QUESTION: What does Arnoldi minimise, and what do its Ritz values say about SCF mixing for a slab?

I want to run Arnoldi on the SCF Jacobian of an aluminium slab and use the inverse Ritz values as mixing steps. The Jacobian is not symmetric. What is the characteristic polynomial of the Hessenberg matrix optimal for, where can the Ritz values lie, and what residual do I get after m mixing steps? A case that can be followed by hand would help.

ANSWER

Conventions: A is a square complex matrix, x†y is the inner product, ‖x‖ = √(x†x), and v₁ is a unit vector. A monic polynomial has leading coefficient 1. The column e_k has a 1 in place k and zeros elsewhere. Ritz values are the eigenvalues of the matrix H_m built in Problem 1.

PROBLEM 1. Build an orthonormal basis from v₁ and A, and write the action of A in it.

Solution. Given orthonormal v₁ … v_j, set

h_ij = v_i† A v_j for i ≤ j,
w_j = A v_j − Σ_(i≤j) h_ij v_i,
h_(j+1,j) = ‖w_j‖,
v_(j+1) = w_j / h_(j+1,j).

The subtraction makes w_j orthogonal to v₁ … v_j, so the enlarged set is orthonormal. Assume h_(j+1,j) > 0 for j < m. Rearranging gives A v_j = Σ_(i≤j+1) h_ij v_i. With V_m = [v₁ … v_m], the first m of these relations are the columns of

A V_m = V_m H_m + h_(m+1,m) v_(m+1) e_mᵀ.

H_m holds the h_ij with i, j ≤ m. It is upper Hessenberg: its entries vanish for i > j + 1. If h_(m+1,m) = 0, the last term is zero. Multiplying by V_m† from the left gives V_m† A V_m = H_m.

PROBLEM 2. Let p be monic of degree m. Express p(A)v₁ through H_m.

Solution. Start from v₁ = V_m e₁ and suppose A^k v₁ = V_m H_m^k e₁. The factorisation then gives

A^(k+1) v₁ = V_m H_m^(k+1) e₁ + h_(m+1,m) v_(m+1) (e_mᵀ H_m^k e₁).

Each multiplication by H_m moves the lowest nonzero entry of a column down by at most one place. The bracket is therefore zero for k < m − 1. For k = m − 1 a single path, 1 → 2 → … → m, reaches the last place, and the bracket is the product of h_(j+1,j) over j = 1 … m−1. Define

β_m = h_21 h_32 … h_(m+1,m).

Summing the powers in p gives

p(A)v₁ = V_m p(H_m) e₁ + β_m v_(m+1).

PROBLEM 3. Which monic p of degree m minimises ‖p(A)v₁‖?

Solution. The two terms above are orthogonal, so

‖p(A)v₁‖² = ‖p(H_m)e₁‖² + β_m² ≥ β_m².

Take χ_m(z) = det(z − H_m). By the Cayley–Hamilton theorem χ_m(H_m) = 0, so χ_m reaches the bound, and the minimum is β_m.

The minimiser is unique. If another monic p reached the bound, q = p − χ_m would have degree below m and satisfy q(H_m)e₁ = 0. The columns e₁, H_m e₁, …, H_m^(m−1) e₁ form a triangular matrix with nonzero diagonal, so they are independent and q = 0.

PROBLEM 4. Where can Ritz values lie?

Solution. Let H_m y = θy with ‖y‖ = 1, and set x = V_m y. Then ‖x‖ = 1 and

x† A x = y† H_m y = θ.

So θ lies in the field of values of A, the set of all x†Ax with ‖x‖ = 1.

PROBLEM 5. Set up the Jacobian of a model slab and run Arnoldi on it.

Solution. Take six planes with spacing a. Planes 2 to 5 are metal layers, planes 1 and 6 lie in vacuum, and the potential is fixed on the cell edges, planes 0 and 7. Changes are uniform within each plane. The model keeps the Hartree potential alone and holds the Fermi level fixed. A change δV_i of the electron's potential energy changes the areal electron density of a metal layer by −D δV_i, where D is the layer's density of states per area, spin included. Poisson's equation for charged sheets then gives

T δV_out = −g S δV_in, g = e²aD/ε₀.

T has 2 on the diagonal and −1 beside it. S is diagonal, with 1 for metal and 0 for vacuum. The residual is r = V_out − V_in, and its negative Jacobian is

A = −dr/dV_in = I + gC, C = T⁻¹S.

With an assumed spacing a = 0.2 nm and an assumed D = 5 states per eV and nm², g = 18.1.

Let the first residual be equal on all metal layers and zero in vacuum. Mirror symmetry is preserved, so write [a₁, a₂, a₃] for the column (a₁, a₂, a₃, a₃, a₂, a₁). Inner products are twice the sum over the three entries. Solving Tx = Sv gives

C[a₁, a₂, a₃] = [a₂ + a₃, 2a₂ + 2a₃, 2a₂ + 3a₃].

Start with v₁ = ½[0, 1, 1].

Step 1: Cv₁ = ½[2, 4, 5] and v₁†Cv₁ = 9/2. The remainder [1, −1/4, 1/4] has norm 3/2, so v₂ = [2/3, −1/6, 1/6].

Step 2: Cv₂ = [0, 0, 1/6], with components 1/6 along v₁ and 1/18 along v₂. The remainder (1/27)[−1, −2, 2] has norm √2/9, so v₃ = (√2/6)[−1, −2, 2].

Step 3: Cv₃ = (√2/3)[0, 0, 1], with components √2/3, √2/9 and 4/9. The three vectors span all mirror-symmetric columns, so no remainder is left and h_43 = 0.

Hence H₃ = I + gK, where K has the rows

9/2   1/6    √2/3
3/2   1/18   √2/9
0     √2/9   4/9

The upper left 2×2 block of K has determinant 0 and trace 41/9. The Ritz values for m = 2 are therefore

θ = 1 and θ = 1 + 41g/9 = 83.4.

The smallest ‖p(A)v₁‖ over monic quadratics is β₂ = h_21 h_32 = (3g/2)(√2g/9) = √2 g²/6.

For m = 3 the Ritz values are eigenvalues of A. On the metal entries (a₂, a₃), C acts as the matrix with rows 2, 2 and 2, 3, whose eigenvalues κ solve κ² − 5κ + 2 = 0. The column [1, 0, 0] gives κ = 0. So the three values are 1 and

λ∓ = 1 + (5 ∓ √17)g/2 = 8.93 and 83.5.

PROBLEM 6. Mix with the inverse Ritz values. What residual remains?

Solution. Let V_out be affine in V_in. The update V_in → V_in + αr turns r into (1 − αA)r. If no Ritz value is zero, m steps with α_j = 1/θ_j give

r_m = χ_m(A) r₀ / χ_m(0).

With v₁ = r₀/‖r₀‖ and |χ_m(0)| = |det H_m|, Problem 3 yields

‖r_m‖ / ‖r₀‖ = β_m / |det H_m|.

For the model slab and m = 2 this is

(√2 g²/6) / (1 + 41g/9) = 0.925.

For m = 3, β₃ = 0 because h_43 = 0: three steps with α = 1, 1/λ₋ and 1/λ₊ remove the residual completely.

The optimality in Problem 3 belongs to monic polynomials. Mixing polynomials instead have the value 1 at z = 0, and for them the m = 2 Ritz steps are not optimal here. Take the two steps 1/λ₋ and 1/λ₊. Since

(C² − 5C + 2)v₁ = −½[1, 0, 0],

whose norm is √2/2, the remaining fraction is

g² / (√2 (1 + 5g + 2g²)) = 0.310,

which is smaller than the fraction left by the Ritz steps.

The two curves cross at g = 4.55: below this coupling the Ritz steps leave the smaller residual, above it the steps 1/λ₋ and 1/λ₊ do. Plotted is ‖r₂‖/‖r₀‖ against g for the same six planes and the same v₁, with the steps recomputed at each g. Beyond g = 19.5, slightly above the value for the model slab, the two Ritz steps enlarge the residual.

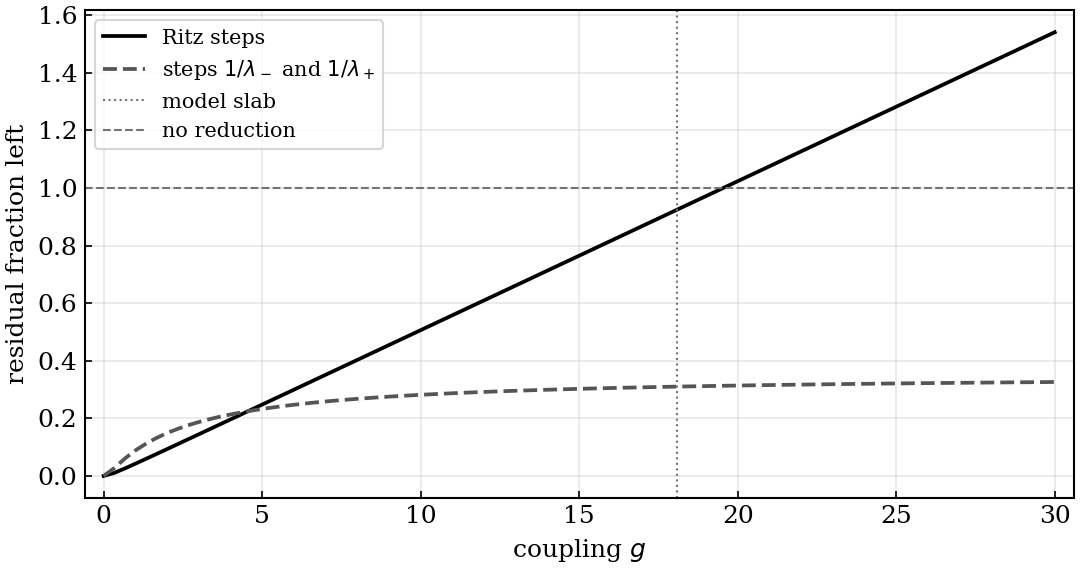

The field of values also matters. T is positive definite, because vᵀTv = v₁² + Σ(v_i − v_(i+1))² + v₆² for a real column with entries v_i. The nonzero eigenvalues of C = T⁻¹S are those of ST⁻¹S, since S² = S, and they are positive. So every eigenvalue of A is at least 1. Yet a run started from x = [−6, 1, 1] has, at m = 1, the Ritz value

x†Ax / x†x = 1 − 3g/38 = −0.429.

This is negative, and so is the step 1/θ. Such a step multiplies the component along an eigenvector with eigenvalue λ by 1 + λ/|θ| > 1, so it amplifies every eigencomponent of the residual. A positive spectrum therefore does not guarantee positive Ritz values when A is not symmetric. Check the sign of θ before using 1/θ as a mixing step.